# How does the finite-size slowdown of polynuclear growth on a Ge ridge respond to width, nucleation, step speed and tilt?

**Question.** I model polynuclear growth on a Ge ridge 50 nm wide. The height $h(x,t)$ varies only across the ridge, and I join the two edges, so the width is a period $L$. Islands nucleate at random with rate $\Gamma$ per length and time. Their edges run outward at speed $c$, and steps that meet annihilate. My assumed parameters are step height $a=$ 0.15 nm, $c=$ 10 nm/s and $\Gamma=$ 0.2 nm⁻¹ s⁻¹.

The stationary mean velocity lies below that of an infinitely wide surface. What happens to it if I change one thing at a time:

- (a) halve the width,
- (b) quadruple the nucleation rate,
- (c) quadruple the step speed,
- (d) tilt the surface by three net steps across the ridge?

---

**Answer.** The slowdown is $ac/(2L)$. Halving the width doubles it, extra nucleation leaves it unchanged, and faster steps increase it in proportion to $c$. The tilt adds a separate, positive term, which here cancels most of it.

## Where the shift comes from

Take the KPZ equation with this noise convention:

$$\partial_t h=v_0+\nu\,\partial_x^2h+\frac{\lambda}{2}(\partial_xh)^2+\eta,\qquad \langle\eta(x,t)\,\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t').$$

Divide the period into $N$ cells of width $b=L/N$, with slopes $u_i=(h_i-h_{i-1})/b$. Discretise the squared slope as $(u_i^2+u_iu_{i+1}+u_{i+1}^2)/3$. This nonlinear term conserves both $\sum_i u_i^2$ and volume in slope space, so the stationary weight is that of the linear equation,

$$P\propto\exp\Big(-\frac{\nu b}{2D}\sum_i u_i^2\Big),\qquad \sum_i u_i=0 .$$

The constraint expresses the joined edges. It gives

$$\langle u_i^2\rangle=\frac{D}{\nu b}\Big(1-\frac1N\Big),\qquad \langle u_iu_{i+1}\rangle=-\frac{D}{\nu bN}.$$

The diffusion term averages to zero over the period and the noise has zero mean, so

$$v_L=v_0+\frac{\lambda D}{3\nu b}-\frac{\lambda D}{2\nu L}.$$

At fixed $b$, the last term is the one that vanishes as $L\to\infty$:

$$\boxed{\Delta v=v_L-v_\infty=-\frac{\lambda D}{2\nu L}}$$

For a mean slope $m$, write $h=mx+g$ with periodic $g$. The squared slope then contributes $\lambda m^2/2$ plus a drift term $\lambda m\,\partial_xg$, which averages to zero. Hence $v(m)=v(0)+\lambda m^2/2$, and a tilt measurement supplies $\lambda$ independently.

## The coefficients for polynuclear growth

On an infinite line, the stationary up-steps and down-steps are independent and random, with densities $\rho_+$ and $\rho_-$. Creation balances annihilation when $\Gamma=2c\rho_+\rho_-$. With $m=a(\rho_+-\rho_-)$ and $v=ac(\rho_++\rho_-)$,

$$v_\infty(m)=c\sqrt{m^2+\frac{2a^2\Gamma}{c}} .$$

The velocity at zero tilt and the curvature there are

$$v_\infty=a\sqrt{2\Gamma c},\qquad \lambda=\frac{c}{a}\sqrt{\frac{c}{2\Gamma}} .$$

The variance of the height difference over a distance $x$ is $(D/\nu)|x|$ in the KPZ equation and $a^2(\rho_++\rho_-)|x|$ here. At zero tilt this sets

$$\frac{D}{\nu}=a^2\sqrt{\frac{2\Gamma}{c}},\qquad\text{so}\qquad \lambda\frac{D}{\nu}=ac,\qquad \Delta v=-\frac{ac}{2L}.$$

## Prediction by reasoning

**(a) Half the width.** $v_\infty$ does not contain $L$, while the shift goes as $1/L$. The velocity falls further, by an amount equal to the original slowdown.

**(b) Four times the nucleation rate.** More steps make the surface rougher, so $D/\nu$ doubles. They also make the velocity less sensitive to tilt, so $\lambda$ halves. The product stays fixed and so does the shift. Since $v_\infty$ doubles and the amount subtracted does not, the ridge velocity *more* than doubles.

**(c) Four times the step speed.** $v_\infty$ doubles again, but $\lambda$ grows eightfold while $D/\nu$ halves. The shift quadruples, and the ridge velocity *less* than doubles.

**(d) Three net steps of tilt.** Since $\lambda>0$, either direction of tilt speeds up growth. With $m=3a/L$, the ratio of the gain to the slowdown is

$$\frac{\lambda m^2/2}{\lambda D/(2\nu L)}=\frac{9}{q},\qquad q=L\sqrt{\frac{2\Gamma}{c}} .$$

Here $q=$ 10, so the tilt restores a fraction 0.90 of the lost velocity.

## Prediction by calculation

The starting values are $\lambda=$ 333 nm/s, $D/\nu=$ 0.00450 nm and $\Delta v=$ −0.0150 nm/s. All velocities in the table are in nm/s. The column $v_\infty$ refers to zero tilt, and "change" is measured from the original ridge.

| Case | $v_\infty$ | $\Delta v$ | predicted $v$ | change | ring sum |
|---|---|---|---|---|---|
| original | 0.3000 | -0.0150 | 0.2850 | – | 0.2846 |
| (a) $L/2$ | 0.3000 | -0.0300 | 0.2700 | -0.0150 | 0.2680 |
| (b) $4\Gamma$ | 0.6000 | -0.0150 | 0.5850 | 0.3000 | 0.5848 |
| (c) $4c$ | 0.6000 | -0.0600 | 0.5400 | 0.2550 | 0.5360 |
| (d) tilt | 0.3000 | -0.0150 | 0.2985 | 0.0135 | 0.2993 |

The last column solves the step model on the closed ridge without the KPZ equation. Let there be $n$ down-steps and $n+k$ up-steps, where $k\ge0$ is the net tilt in steps. Give every set of positions the same probability density $p_n$. Free motion of the steps preserves it. Nucleation and annihilation balance if $2c\,p_{n+1}=\Gamma p_n$. Integrating over the positions of indistinguishable steps gives the weights

$$w_n\propto\frac{(q/2)^{2n+k}}{n!\,(n+k)!},$$

whose sum is the modified Bessel function $I_k(q)$. Each step adds $ac/L$ to the mean velocity, so

$$v_{L,k}=\frac{ac}{L}\,\langle 2n+k\rangle=\frac{ac}{L}\left[k+q\,\frac{I_{k+1}(q)}{I_k(q)}\right].$$

For large $q$ at fixed $k$, the bracket becomes $q-\tfrac12+k^2/(2q)$, up to a $k$-independent term of order $1/q$ and terms of higher order. These three terms are $v_\infty$, the finite-size shift and the tilt gain. In all five rows, prediction and ring sum agree within one per cent.

The large-$q$ expansion of the bracket is tested here at zero tilt by plotting the ring sum and the prediction $v_\infty-ac/(2L)$ against the ridge width, with $a=$ 0.15 nm, $c=$ 10 nm/s and $\Gamma=$ 0.2 nm⁻¹ s⁻¹ held fixed. On wide ridges the two curves nearly coincide and approach $v_\infty$ from below. On narrow ones they separate, and the ring sum falls below the prediction.

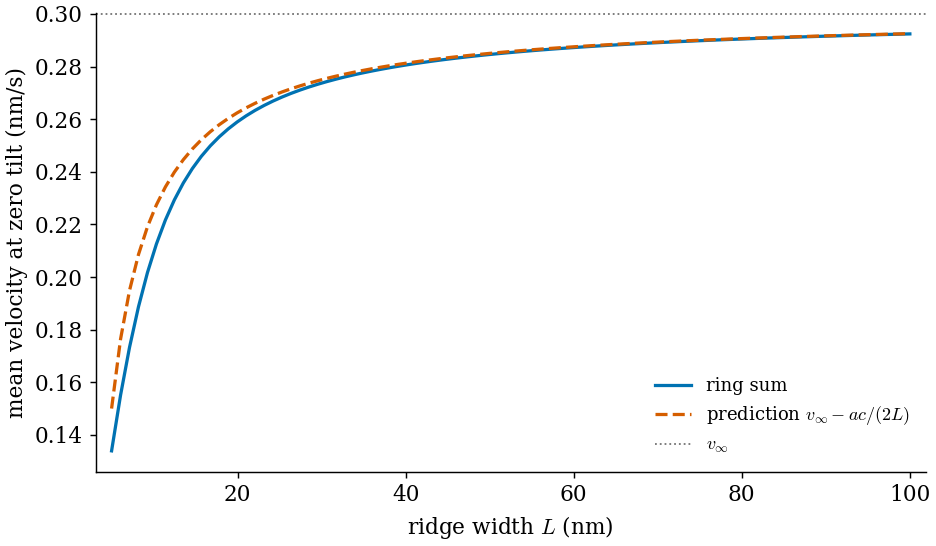

## Separating roughness from tilt sensitivity

The unchanged shift in (b) fixes the product $\lambda D/\nu$, not its factors. Repeat the three-step tilt before and after the change: the predicted gain drops from 0.0135 to 0.00675 nm/s. That shows $\lambda$ has halved, and

$$\frac{D}{\nu}=-\frac{2L\,\Delta v}{\lambda}$$

then shows that $D/\nu$ has doubled, from 0.00450 to 0.00900 nm.